\appendix
\section{Eley--Rideal recombination probability with thermal desorption}
\label{app:er}

In Eley--Rideal recombination an atom arriving from the gas abstracts an adsorbed atom, and the two leave the surface as a molecule. The rate of this reaction depends on the fraction of filled sites, which is set by the competition of adsorption, abstraction and thermal desorption. Written for hydrogen, with $*$ for an empty site and $\mathrm{H}^{*}$ for a filled one, the three processes are
\begin{equation}
\begin{aligned}
\mathrm{H(g)} + {*} &\longrightarrow \mathrm{H}^{*} && \text{(adsorption)},\\
\mathrm{H(g)} + \mathrm{H}^{*} &\longrightarrow \mathrm{H_2(g)} + {*} && \text{(abstraction)},\\
\mathrm{H}^{*} &\longrightarrow \mathrm{H(g)} + {*} && \text{(atomic desorption)}.
\end{aligned}
\label{eq:er-steps}
\end{equation}

\subsection{Premises and conventions}

\begin{enumerate}
\item[(P1)] The surface carries a fixed number $N$ of equivalent sites per unit area. Each site is empty or holds one atom, and its state does not affect the rates at any other site. Sites are neither created nor destroyed.
\item[(P2)] Atoms arrive independently, at uniformly random positions, with a constant flux $\Phi>0$. This flux counts arrivals per unit area and time, without subtracting the atoms that leave. Each arrival is assigned to one site, so the arrivals at a site form a Poisson process of rate $\Phi/N$.
\item[(P3)] An atom that strikes an empty site sticks with probability $s$. An atom that strikes a filled site abstracts the adsorbed atom with probability $p$, and the molecule leaves at once. In the remaining collisions the incident atom returns to the gas and the site is unchanged. The probabilities satisfy $0<s\le 1$ and $0<p\le 1$ and do not depend on flux or coverage.
\item[(P4)] An adsorbed atom desorbs thermally, as an atom, with a first-order rate constant $k_d\ge 0$. This constant does not depend on flux, coverage or the time since adsorption. The surface temperature $T$ is held fixed during an exposure.
\item[(P5)] No other process changes the occupation of a site. In particular, molecules do not adsorb, adsorbed atoms neither hop nor react with one another, and ions and photons remove no atoms.
\end{enumerate}

The coverage $\theta$ is the probability that a site is filled, which by (P1) is also the expected fraction of filled sites. The recombination probability $\gamma$ is the number of atoms that leave the surface bound in molecules, per incident atom, in the steady state. It counts atoms, so the number of molecules formed per incident atom is $\gamma/2$.

\subsection{Site balance}

By (P2) and (P3), an empty site receives atoms at the rate $\Phi/N$ and retains the fraction $s$ of them. A filled site is emptied by abstraction or, by (P4), by desorption. These two channels are independent, so their rates add. The rates of filling and emptying of one site are therefore
\begin{equation}
w_{+}=\frac{s\Phi}{N},\qquad w_{-}=\frac{p\Phi}{N}+k_d .
\label{eq:er-rates}
\end{equation}
A site is filled at time $t+\Delta t$ if it was filled at $t$ and stayed so, or if it was empty and captured an atom. The probability of two or more events in the interval is of second order in $\Delta t$, which gives
\begin{equation}
\theta(t+\Delta t)=\theta(t)\,(1-w_{-}\Delta t)+[1-\theta(t)]\,w_{+}\Delta t+O(\Delta t^{2}).
\label{eq:er-step}
\end{equation}
Subtracting $\theta(t)$, dividing by $\Delta t$, letting $\Delta t\to 0$ and multiplying by $N$ yields the balance per unit area,
\begin{equation}
N\frac{d\theta}{dt}=s\Phi(1-\theta)-p\Phi\theta-Nk_d\theta .
\label{eq:er-balance}
\end{equation}
Because the sites are independent, this equation closes on $\theta$ without any assumption about correlations between neighbours.

We introduce the dimensionless quantities
\begin{equation}
\delta=\frac{Nk_d}{\Phi},\qquad a=s+p+\delta .
\label{eq:er-delta}
\end{equation}
Here $\delta$ is the desorption rate of an adsorbed atom divided by the arrival rate at its site. Equation~\eqref{eq:er-balance} becomes $(N/\Phi)\,d\theta/dt=s-a\theta$. Its right-hand side vanishes at the steady coverage
\begin{equation}
\bar\theta=\frac{s}{a}=\frac{s}{s+p+Nk_d/\Phi},
\label{eq:er-theta}
\end{equation}
which lies between zero and one because $0<s<a$. The deviation $\theta-\bar\theta$ obeys a homogeneous linear equation with decay rate $a\Phi/N$. For an initial coverage $\theta_0$ the solution is
\begin{equation}
\theta(t)=\bar\theta+(\theta_0-\bar\theta)\,e^{-t/\tau},\qquad
\frac{1}{\tau}=\frac{a\Phi}{N}=\frac{(s+p)\Phi}{N}+k_d .
\label{eq:er-transient}
\end{equation}
Since $\tau$ is positive and finite, the steady state is unique and is approached from every initial coverage.

\subsection{Recombination probability}

Abstraction produces $p\Phi\theta$ molecules per unit area and time. Each contains two atoms, the incident one and the one adsorbed earlier. The number of atoms leaving in molecules per incident atom is thus
\begin{equation}
\gamma_{\mathrm{mol}}(t)=2p\,\theta(t).
\label{eq:er-gmol}
\end{equation}
Inserting the steady coverage \eqref{eq:er-theta} gives the result
\begin{equation}
\boxed{\;\gamma=\frac{2sp}{s+p+Nk_d/\Phi}\;}
\label{eq:er-gamma}
\end{equation}
for a surface that obeys (P1)--(P5) and has reached its steady state.

The net loss of atoms from the gas follows from a separate count. Atoms return to the gas by reflection from empty sites, by reflection from filled sites and by thermal desorption, so the outgoing atomic flux is
\begin{equation}
\Phi_{\mathrm{out}}=(1-s)(1-\theta)\Phi+(1-p)\theta\Phi+Nk_d\theta .
\label{eq:er-out}
\end{equation}
The net loss per incident atom is then
\begin{equation}
\gamma_{\mathrm{loss}}(t)=1-\frac{\Phi_{\mathrm{out}}}{\Phi}
=s(1-\theta)+p\theta-\delta\theta=s+(p-s-\delta)\,\theta .
\label{eq:er-gloss}
\end{equation}
Subtracting Eq.~\eqref{eq:er-gmol} and using the site balance, we find
\begin{equation}
\gamma_{\mathrm{loss}}-\gamma_{\mathrm{mol}}=s-a\theta=\frac{N}{\Phi}\frac{d\theta}{dt}.
\label{eq:er-conserve}
\end{equation}
This is conservation of atoms: an atom lost from the gas has either left in a molecule or added to the adsorbed layer. In the steady state the layer stores no further atoms, and both counts equal $\gamma$. Equation~\eqref{eq:er-gamma} therefore also gives the steady net flux of atoms into the surface, $\gamma\Phi$.

The two counts can differ during an exposure of finite length $t_e$. Both are linear in $\theta$, so their time averages follow from the average of the exponential in Eq.~\eqref{eq:er-transient},
\begin{equation}
f=\frac{1}{t_e}\int_0^{t_e}e^{-t/\tau}\,dt=\frac{\tau}{t_e}\left(1-e^{-t_e/\tau}\right).
\label{eq:er-f}
\end{equation}
For a surface that starts fully terminated, $\theta_0=1$ and $\theta_0-\bar\theta=(p+\delta)/a$. Multiplying this difference by $f$ and by the coefficient of $\theta$ in Eq.~\eqref{eq:er-gmol} or \eqref{eq:er-gloss}, and dividing by $\gamma=2sp/a$, gives
\begin{equation}
\frac{\langle\gamma_{\mathrm{mol}}\rangle}{\gamma}-1=\frac{p+\delta}{s}\,f,\qquad
\frac{\langle\gamma_{\mathrm{loss}}\rangle}{\gamma}-1=\frac{(p-s-\delta)(p+\delta)}{2sp}\,f .
\label{eq:er-average}
\end{equation}
Since $f<\tau/t_e$, both averages tend to $\gamma$ as the exposure becomes long compared with $\tau$.

\subsection{The cycle of a single site}

The structure of Eq.~\eqref{eq:er-gamma} follows from the history of one site, which alternates between the empty and the filled state. The waiting times in the two states are exponentially distributed with means $1/w_{+}$ and $1/w_{-}$, so a complete cycle lasts on average
\begin{equation}
t_{\mathrm{cyc}}=\frac{1}{w_{+}}+\frac{1}{w_{-}}
=\frac{N}{\Phi}\left(\frac{1}{s}+\frac{1}{p+\delta}\right)
=\frac{N}{\Phi}\,\frac{a}{s(p+\delta)} .
\label{eq:er-cycle}
\end{equation}
An adsorbed atom survives for a time $t$ with probability $e^{-w_{-}t}$ and is abstracted at the rate $p\Phi/N$ while it survives. The probability that a cycle ends in a molecule is therefore
\begin{equation}
b=\int_0^{\infty}\frac{p\Phi}{N}\,e^{-w_{-}t}\,dt=\frac{p}{p+\delta}.
\label{eq:er-branch}
\end{equation}
Successive cycles are independent and identically distributed, with finite mean length. By the renewal--reward theorem, the site converts atoms into molecules at the long-time rate $2b/t_{\mathrm{cyc}}$. Division by the arrival rate $\Phi/N$ gives
\begin{equation}
\frac{2b}{t_{\mathrm{cyc}}}\,\frac{N}{\Phi}
=\frac{2p}{p+\delta}\,\frac{s(p+\delta)}{a}=\frac{2sp}{a},
\label{eq:er-renewal}
\end{equation}
in agreement with Eq.~\eqref{eq:er-gamma}. Desorption thus has two effects. It shortens the cycle, and it makes the fraction $\delta/(p+\delta)$ of the cycles end without a molecule. The second effect outweighs the first, because $2sp/a$ decreases as $\delta$ increases.

\subsection{Dependence on flux}

Define the saturation value and the crossover flux by
\begin{equation}
\gamma_\infty=\frac{2sp}{s+p},\qquad \Phi_c=\frac{Nk_d}{s+p}.
\label{eq:er-scales}
\end{equation}
Dividing the numerator and denominator of Eq.~\eqref{eq:er-gamma} by $s+p$ gives
\begin{equation}
\gamma=\gamma_\infty\,\frac{\Phi}{\Phi+\Phi_c}.
\label{eq:er-saturation}
\end{equation}
The value $\gamma_\infty$ is the harmonic mean of $s$ and $p$ and lies between them, so $\gamma\le\gamma_\infty\le 1$. At $\Phi=\Phi_c$ the recombination probability is half of $\gamma_\infty$.

Differentiation at fixed temperature yields
\begin{equation}
\frac{\partial\gamma}{\partial\Phi}=\frac{2sp\,Nk_d}{[(s+p)\Phi+Nk_d]^{2}},\qquad
\frac{\partial\ln\gamma}{\partial\ln\Phi}=\frac{\Phi_c}{\Phi+\Phi_c}=1-\frac{\gamma}{\gamma_\infty}.
\label{eq:er-slope}
\end{equation}
As $s$, $p$ and $N$ are positive, the derivative vanishes if and only if $k_d=0$. For any $k_d>0$, $\gamma$ increases strictly with the flux. The second relation shows that the logarithmic slope equals the fractional shortfall from saturation. Both are at most a chosen tolerance $\varepsilon$, with $0<\varepsilon<1$, if and only if
\begin{equation}
\Phi\ge\frac{1-\varepsilon}{\varepsilon}\,\Phi_c,
\qquad\text{that is,}\qquad
Nk_d\le\frac{\varepsilon}{1-\varepsilon}\,(s+p)\,\Phi .
\label{eq:er-criterion}
\end{equation}
This inequality states how weak desorption must be for $\gamma$ to count as independent of flux. The comparison is between $Nk_d$ and $(s+p)\Phi$, so a surface with $k_d>0$ that satisfies the criterion at one flux violates it at a sufficiently low one.

The rate of molecule production per unit area is $J=\gamma\Phi/2$. Its reaction order in the atomic flux is
\begin{equation}
\frac{\partial\ln J}{\partial\ln\Phi}=1+\frac{\Phi_c}{\Phi+\Phi_c},
\label{eq:er-order}
\end{equation}
and for $k_d>0$ its limiting forms are
\begin{equation}
J\simeq\frac{sp}{s+p}\,\Phi\quad(\Phi\gg\Phi_c),\qquad
J\simeq\frac{sp}{Nk_d}\,\Phi^{2}\quad(\Phi\ll\Phi_c).
\label{eq:er-limits}
\end{equation}
At high flux, filling and emptying both scale with $\Phi$. The coverage then tends to the constant $s/(s+p)$, and the reaction is of first order. At low flux, adsorption is balanced by desorption and the coverage tends to $s\Phi/(Nk_d)$. Abstraction requires a further arrival, which supplies the second factor of $\Phi$.

\subsection{Dependence on temperature}

We add the premise that $s$, $p$ and $N$ do not depend on temperature and that desorption follows the Arrhenius law
\begin{equation}
k_d=\nu\exp\!\left(-\frac{E_d}{k_BT}\right),
\label{eq:er-arrhenius}
\end{equation}
where $\nu$ and $E_d$ are positive constants and $k_B$ is the Boltzmann constant. With $\beta=1/(k_BT)$, we have $\partial\delta/\partial\beta=-E_d\delta$ at fixed flux. The apparent activation energy of recombination is therefore
\begin{equation}
E_{\mathrm{app}}=-\frac{\partial\ln\gamma}{\partial\beta}
=\frac{1}{a}\frac{\partial\delta}{\partial\beta}
=-E_d\,\frac{\Phi_c}{\Phi+\Phi_c}.
\label{eq:er-eapp}
\end{equation}
It is negative: heating lowers the coverage and with it the probability of abstraction. Inserting Eq.~\eqref{eq:er-arrhenius} into the criterion \eqref{eq:er-criterion} and taking logarithms gives the condition $T\le T_\varepsilon$, where
\begin{equation}
T_\varepsilon=\frac{E_d}{k_B\ln\!\left[\dfrac{1-\varepsilon}{\varepsilon}\,\dfrac{N\nu}{(s+p)\Phi}\right]} .
\label{eq:er-teps}
\end{equation}
This form requires the argument of the logarithm to exceed one. Otherwise the criterion holds at every temperature, since $k_d<\nu$. The choice $\varepsilon=1/2$ defines the crossover temperature $T_{1/2}$, at which $\Phi_c=\Phi$.

\subsection{Sensitivity to desorption in pairs}

Equation~\eqref{eq:er-gamma} rests on the premise that thermal desorption returns atoms to the gas. To bound the effect of a thermal channel that releases molecules, we relax (P5) and let adsorbed atoms also leave in pairs. We assume a rate of $Nk_2\theta^{2}$ atoms per unit area and time for this channel and put $\mu=Nk_2/\Phi$. The steady coverage $\theta_2$ then satisfies
\begin{equation}
s-a\theta_2-\mu\theta_2^{2}=0,\qquad
\theta_2=\frac{2s}{a+\sqrt{a^{2}+4\mu s}},
\label{eq:er-pair}
\end{equation}
where the positive root has been taken, so that $0<\theta_2\le\bar\theta$. Atoms released in pairs have recombined, and the recombination probability becomes $\gamma_2=2p\theta_2+\mu\theta_2^{2}$. Using $s=a\bar\theta$ in Eq.~\eqref{eq:er-pair} gives $\bar\theta-\theta_2=\mu\theta_2^{2}/a$, and hence
\begin{equation}
\gamma_2-\gamma=\mu\theta_2^{2}-2p(\bar\theta-\theta_2)=\mu\theta_2^{2}\,\frac{s+\delta-p}{a}.
\label{eq:er-pairdiff}
\end{equation}
Dividing by $\gamma=2sp/a$ and using $\theta_2\le s/a$, we obtain
\begin{equation}
\frac{|\gamma_2-\gamma|}{\gamma}\le B,\qquad B=\frac{\mu s\,|s+\delta-p|}{2pa^{2}} .
\label{eq:er-bound}
\end{equation}
Equation~\eqref{eq:er-gamma} thus describes the enlarged model to within the tolerance $\varepsilon$ whenever $B\le\varepsilon$. For $s+\delta>p$ the pair channel raises the recombination probability, whereas atomic desorption lowers it.

\subsection{Numerical illustration: H atoms on hydrogen-terminated Si}

Consider a model of hydrogen-terminated silicon in which a filled site is a surface Si--H bond and an empty site is a dangling bond. All its parameters are assumed: $N=7 \times 10^{14}\,\mathrm{cm^{-2}}$, $s=0.6$, $p=0.1$, $\nu=1 \times 10^{13}\,\mathrm{s^{-1}}$ and $E_d=3.0\,\mathrm{eV}$. The numbers below are results of this model, not properties of the material. The surface starts fully terminated and is exposed at $T=600\,\mathrm{K}$ to a flux $\Phi=1 \times 10^{16}\,\mathrm{cm^{-2}\,s^{-1}}$ for a plasma step of length $t_e=5\,\mathrm{s}$. We choose the tolerance $\varepsilon=0.01$.

Equation~\eqref{eq:er-scales} gives $\gamma_\infty=0.171$. The desorption rate constant is $k_d=6.33 \times 10^{-13}\,\mathrm{s^{-1}}$, and the crossover flux is $\Phi_c=633\,\mathrm{cm^{-2}\,s^{-1}}$. The fractional shortfall from saturation is $6.3 \times 10^{-14}$, so the criterion \eqref{eq:er-criterion} is met and $\gamma=0.171$. The coverage relaxes to $\bar\theta=0.857$ with the time constant $\tau=0.100\,\mathrm{s}$. By Eq.~\eqref{eq:er-average}, the molecule production averaged over the step exceeds its steady value by $0.33\,\%$, and the averaged atom loss falls short of it by $0.83\,\%$. By Eq.~\eqref{eq:er-conserve}, the difference between the two averages, multiplied by $\Phi t_e$, equals the net decrease $N[1-\theta(t_e)]$ in the number of adsorbed atoms per unit area.

Table~\ref{tab:er} gives $\gamma$ for the same model at three temperatures and three fluxes. At the flux of the plasma step, Eq.~\eqref{eq:er-teps} gives $T_\varepsilon=1080\,\mathrm{K}$ and $T_{1/2}=1260\,\mathrm{K}$. At that flux and $1200\,\mathrm{K}$, the reaction order is $1.20$ and the apparent activation energy is $-0.60\,\mathrm{eV}$.

Inserting the Arrhenius law \eqref{eq:er-arrhenius} into Eq.~\eqref{eq:er-gamma} gives $\gamma$ as a function of temperature, plotted in the figure for the three fluxes of the table under (P1)--(P5), with $N$, $s$, $p$, $\nu$ and $E_d$ held fixed. The curves share the plateau $\gamma_\infty=0.171$ and fall towards zero as desorption empties the sites, at a temperature that rises with the flux. The vertical lines mark $T_\varepsilon$ and $T_{1/2}$ for the flux of the plasma step, $\Phi=1 \times 10^{16}\,\mathrm{cm^{-2}\,s^{-1}}$, where $\gamma$ has dropped by the fraction $\varepsilon=0.01$ and by one half, respectively.

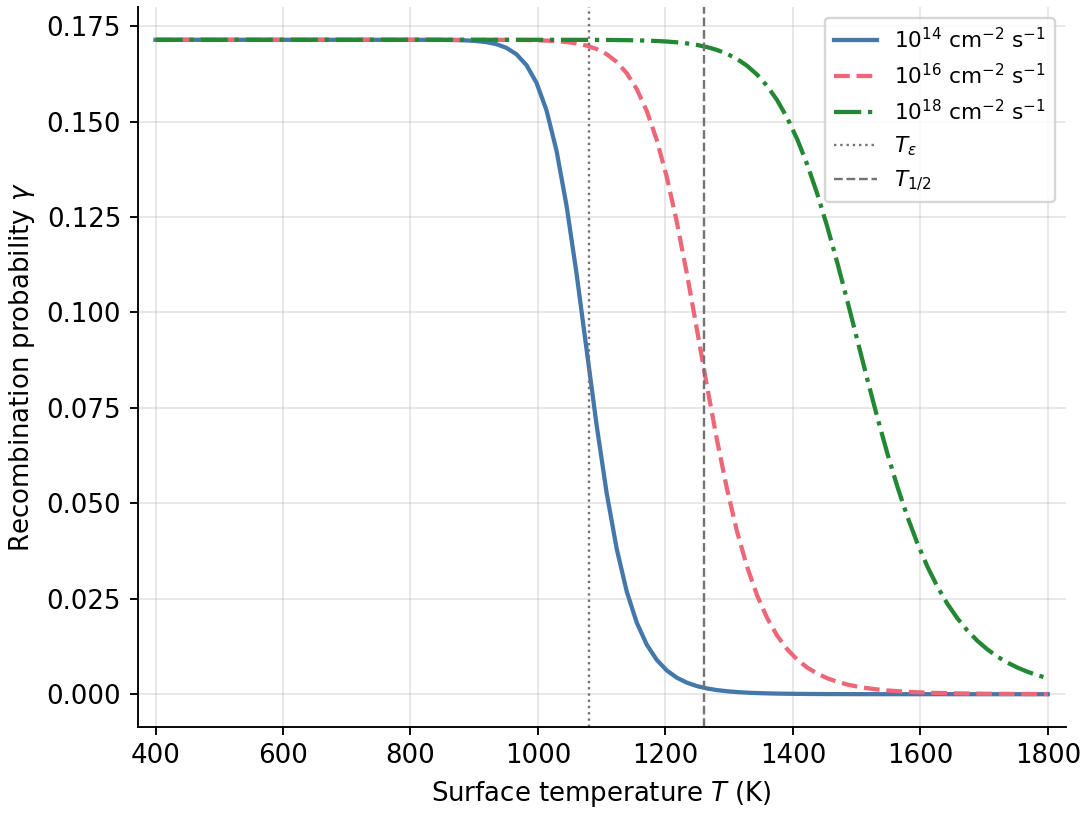

\begin{table}[ht]
\centering
\caption{Crossover flux and steady recombination probability of the model surface under (P1)--(P5), from Eqs.~\eqref{eq:er-gamma}, \eqref{eq:er-scales} and \eqref{eq:er-arrhenius}. Fluxes are in $\mathrm{cm^{-2}\,s^{-1}}$.}
\label{tab:er}
\begin{tabular}{ccccc}
\hline
 & & \multicolumn{3}{c}{$\gamma$ at $\Phi$ equal to}\\
$T$ (K) & $\Phi_c$ & $1 \times 10^{14}$ & $1 \times 10^{16}$ & $1 \times 10^{18}$\\
\hline
$600$ & $633$ & $0.171$ & $0.171$ & $0.171$\\
$1000$ & $7.60 \times 10^{12}$ & $0.159$ & $0.171$ & $0.171$\\
$1200$ & $2.52 \times 10^{15}$ & $0.00656$ & $0.137$ & $0.171$\\
\hline
\end{tabular}
\end{table}

Finally, add a pair channel with $k_2=\nu\exp(-E_2/k_BT)$ and an assumed barrier $E_2=2.0\,\mathrm{eV}$, keeping the flux of the plasma step. The bound $B$ reaches $\varepsilon$ at $703\,\mathrm{K}$, which is below $T_\varepsilon$. At $1200\,\mathrm{K}$ the enlarged model gives $\gamma_2=0.590$ in place of $\gamma=0.137$, so the fall of $\gamma$ with temperature in Table~\ref{tab:er} depends on (P5). At $600\,\mathrm{K}$ the bound is $B=3.4 \times 10^{-5}$. At the temperature and flux of the plasma step both thermal channels therefore stay within the tolerance, and the model surface recombines H atoms with the probability $2sp/(s+p)=0.171$.
\end{document}